\section{Large oversampling ratio in the sigma-delta noise formula}

The in-band quantisation noise of an $L$-th order sigma-delta modulator with oversampling ratio $M$ and quantiser step $\Delta$ is usually written as
\begin{equation}
P_0=\frac{\Delta^2}{12}\,\frac{\pi^{2L}}{(2L+1)\,M^{2L+1}} .
\label{eq:lead}
\end{equation}
This page examines one assumption behind it, that $M$ is large. Dropping it lowers the noise by a relative amount that starts at order $1/M^2$. For a third-order multibit modulator with $M=16$ in a radio receiver, the reduction is 0.747\,\%, or 0.033\,dB.

\subsection{Premises and conventions}

The modulator is a low-pass one and digitises the receiver's baseband signal. It samples at $f_s$, and the signal band reaches from zero to $f_B=f_s/(2M)$. With $\omega=2\pi f/f_s$ in radians per sample, the band is $|\omega|\le\theta$, where
\begin{equation}
\theta=\frac{\pi}{M}.
\end{equation}
The other premises stay in force throughout:
\begin{itemize}
\item The signal transfer function is 1 and the noise transfer function is $(1-z^{-1})^L$, with $L$ a positive integer.
\item The quantisation error $e$ has zero mean, variance $\Delta^2/12$ and a white spectrum.
\item The decimation filter passes the band with unit gain and removes everything outside it.
\end{itemize}

The multibit quantiser serves the second premise. Its input is the signal plus $(1-z^{-1})^L-1$ acting on $e$. The magnitudes of the coefficients in that difference add up to $2^L-1$, so past errors with $|e|\le\Delta/2$ move the quantiser input by at most $(2^L-1)\Delta/2$. For $L=3$ this is $7\Delta/2$. If the quantiser has enough levels to cover the signal amplitude plus this excursion, it does not overload, and the next error also obeys $|e|\le\Delta/2$. The variance and the whiteness remain assumptions.

\subsection{Where the assumption enters}

On the unit circle, $z=e^{i\omega}$ and
\begin{equation}
|1-e^{-i\omega}|^2=2-2\cos\omega=4\sin^2\frac{\omega}{2}.
\label{eq:ntf}
\end{equation}
The error power $\Delta^2/12$ is spread evenly over $-\pi<\omega\le\pi$. The shaped noise inside the band is therefore
\begin{equation}
P=\frac{\Delta^2}{12}\,\frac{1}{2\pi}\int_{-\theta}^{\theta}\Bigl(2\sin\frac{\omega}{2}\Bigr)^{2L}d\omega
=\frac{\Delta^2}{12}\,\frac{1}{\pi}\int_{0}^{\theta}\Bigl(2\sin\frac{\omega}{2}\Bigr)^{2L}d\omega .
\label{eq:full}
\end{equation}
Nothing so far requires $M$ to be large. The assumption enters in the next step, when $2\sin(\omega/2)$ is replaced by $\omega$. The integral then becomes $\theta^{2L+1}/(2L+1)$, and \eqref{eq:full} turns into \eqref{eq:lead}.

To isolate the effect of that replacement, put $\omega=\theta x$ and divide $P$ by $P_0$:
\begin{equation}
\rho(M)=\frac{P}{P_0}=(2L+1)\int_0^1\Bigl(\frac{2}{\theta}\sin\frac{\theta x}{2}\Bigr)^{2L}dx .
\label{eq:rho}
\end{equation}
The step $\Delta$ has dropped out. At fixed $M$, the relative correction depends neither on the quantiser's resolution nor on the sampling rate.

\subsection{The first correction}

Keep one more term of the cosine series in \eqref{eq:ntf}:
\begin{equation}
2-2\cos\omega=\omega^2\Bigl(1-\frac{\omega^2}{12}+O(\omega^4)\Bigr).
\end{equation}
Raising this to the power $L$ gives
\begin{equation}
\Bigl(2\sin\frac{\omega}{2}\Bigr)^{2L}=\omega^{2L}\Bigl(1-\frac{L\,\omega^2}{12}+O(\omega^4)\Bigr).
\label{eq:expand}
\end{equation}
In the scaled variable, the two integrals needed are $\int_0^1x^{2L}dx=1/(2L+1)$ and $\int_0^1x^{2L+2}dx=1/(2L+3)$. Hence
\begin{equation}
\rho(M)=1-\varepsilon(M)+O(M^{-4}),\qquad
\varepsilon(M)=\frac{L(2L+1)}{12(2L+3)}\,\frac{\pi^2}{M^2}.
\label{eq:eps}
\end{equation}

The factors can be read separately. At the band edge, the noise density lies below its power-law form by the fraction $L\theta^2/12$ to first order. Averaging over the band with weight $\omega^{2L}$ multiplies this by $(2L+1)/(2L+3)$. For $L=3$ that factor is $7/9$, because the weight favours frequencies near the edge.

\subsection{A bound for finite $M$}

The first correction also bounds the full one. For $\omega\ne0$,
\begin{equation}
\omega^2\Bigl(1-\frac{\omega^2}{12}\Bigr)<2-2\cos\omega<\omega^2 .
\end{equation}
For $0<\omega\le\pi$ the bracket on the left is positive, so all three members may be raised to the power $L$. Bernoulli's inequality then gives $(1-\omega^2/12)^L\ge1-L\omega^2/12$. Integrating over the band yields, for every $M\ge1$,
\begin{equation}
1-\varepsilon(M)<\rho(M)<1 .
\label{eq:bound}
\end{equation}
Equation \eqref{eq:lead} thus overestimates the noise, and by less than the fraction $\varepsilon$ of $P_0$. To keep the overestimate below a chosen fraction $\eta$ of $P_0$, it is sufficient that
\begin{equation}
M\ge\pi\sqrt{\frac{L(2L+1)}{12(2L+3)\,\eta}} .
\label{eq:tol}
\end{equation}

\subsection{The receiver modulator}

For $L=3$ and $M=16$, equation \eqref{eq:eps} gives $\varepsilon=0.750\,\%$. The full integral \eqref{eq:rho} gives a reduction of 0.747\,\%. Relative to $\Delta^2/12$, the in-band noise is 62.91\,dB down according to \eqref{eq:lead} and 62.94\,dB down according to \eqref{eq:full}.

Count one bit as a factor of 4 in noise power at fixed signal power. The correction is then worth 0.0054 bit. With a tolerance of $\eta=1\,\%$, condition \eqref{eq:tol} asks for $M\ge13.9$, which this modulator meets.

The same third-order loop at other oversampling ratios gives:

\begin{center}
\begin{tabular}{rrrr}
\hline
$M$ & $\varepsilon$ (\%) & $1-\rho$ (\%) & noise reduction (dB)\\
\hline
4 & 11.99 & 11.31 & 0.521\\
8 & 2.999 & 2.955 & 0.130\\
16 & 0.7496 & 0.7469 & 0.0326\\
32 & 0.1874 & 0.1872 & 0.00814\\
\hline
\end{tabular}
\end{center}

The second column is the first correction and the third is the full one. In every row the third is the smaller, as \eqref{eq:bound} requires.

The bound \eqref{eq:bound} places the full reduction $1-\rho$ below the first correction $\varepsilon$, and the figure shows both against $M$ for $L=3$, with the tolerance $\eta=1\,\%$ as a horizontal line. The two curves nearly coincide at large $M$ and separate towards $M=1$, where $\varepsilon$ exceeds the whole of $P_0$ while the full reduction remains below it.

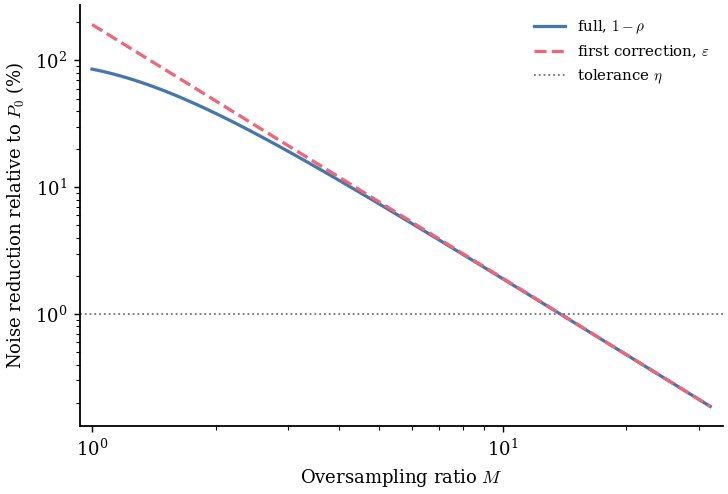

\subsection{Effect on the gain per octave}

Equation \eqref{eq:lead} promises $L+\tfrac12$ bits for each doubling of $M$, since $P_0$ falls by $2^{2L+1}$. With the correction, the gain from $M$ to $2M$ is
\begin{equation}
G=\frac12\log_2\frac{P(M)}{P(2M)}
=L+\frac12+\frac12\log_2\frac{\rho(M)}{\rho(2M)} .
\end{equation}
Because $\varepsilon(2M)=\varepsilon(M)/4$, the first-order result is
\begin{equation}
G\simeq L+\frac12-\frac{3\,\varepsilon(M)}{8\ln2}.
\label{eq:octave}
\end{equation}
The sign follows from the starting point: the noise at $M$ is already further below $P_0$ than the noise at $2M$ will be, so the doubling has less left to gain. Going from $M=16$ to $M=32$ in the third-order modulator yields 3.496 bits from the full integral, against 3.5 bits from the leading formula.